# Counting pore walls with a finer step

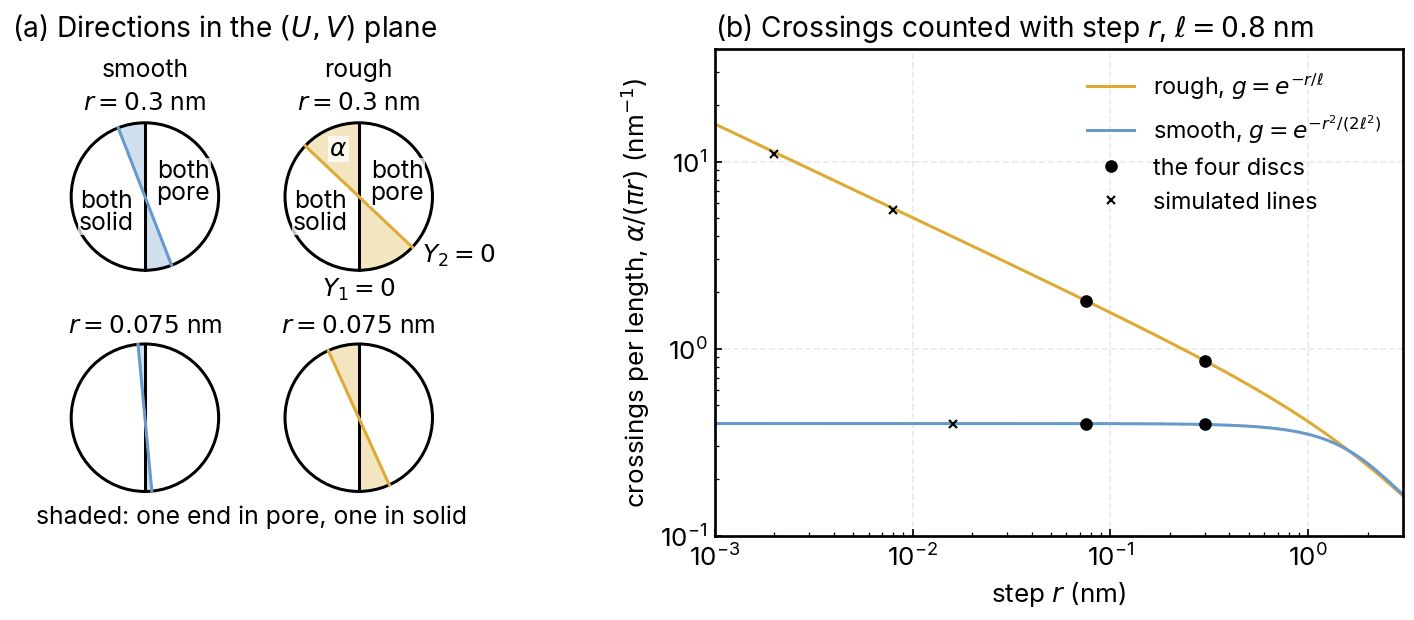

**Problem.** A model porous medium is pore where a Gaussian random field $Y$ is positive, solid elsewhere. Points a distance $r$ apart have field values $Y_1$, $Y_2$ with correlation $g(r)$. Use the discs to predict how the counted crossings per length change when $r$ is cut fourfold. Which model keeps a nonzero mean pore chord as $r\to0$?

**Solution.** Take $U=Y_1$, and let $V$ be the part of $Y_2$ independent of $Y_1$, scaled to unit variance. Every direction in the $(U,V)$ plane is then equally likely, so the shaded fraction of a disc, $\alpha/\pi$, is the probability that the two points lie in different phases. Dividing by $r$ gives the count.

*Rough.* From the upper to the lower yellow disc, $\alpha$ shrinks from about 47° to 24°, a factor of 2. The count therefore changes by $4/2=2$: it doubles.

*Smooth.* Compare the blue wedges. Their angle shrinks as much as the step does, so the count stays put.

The difference lies in $1-g\simeq\alpha^2/2$ at small $r$: $\alpha\propto\sqrt r$ for the rough field, $\alpha\propto r$ for the smooth one.

Pore and solid each fill half the line, so the mean chord is the reciprocal of the count. The rough count grows without limit, so its chord shrinks to zero. Only the smooth model keeps a nonzero chord: the blue plateau in (b) gives 2.5 nm.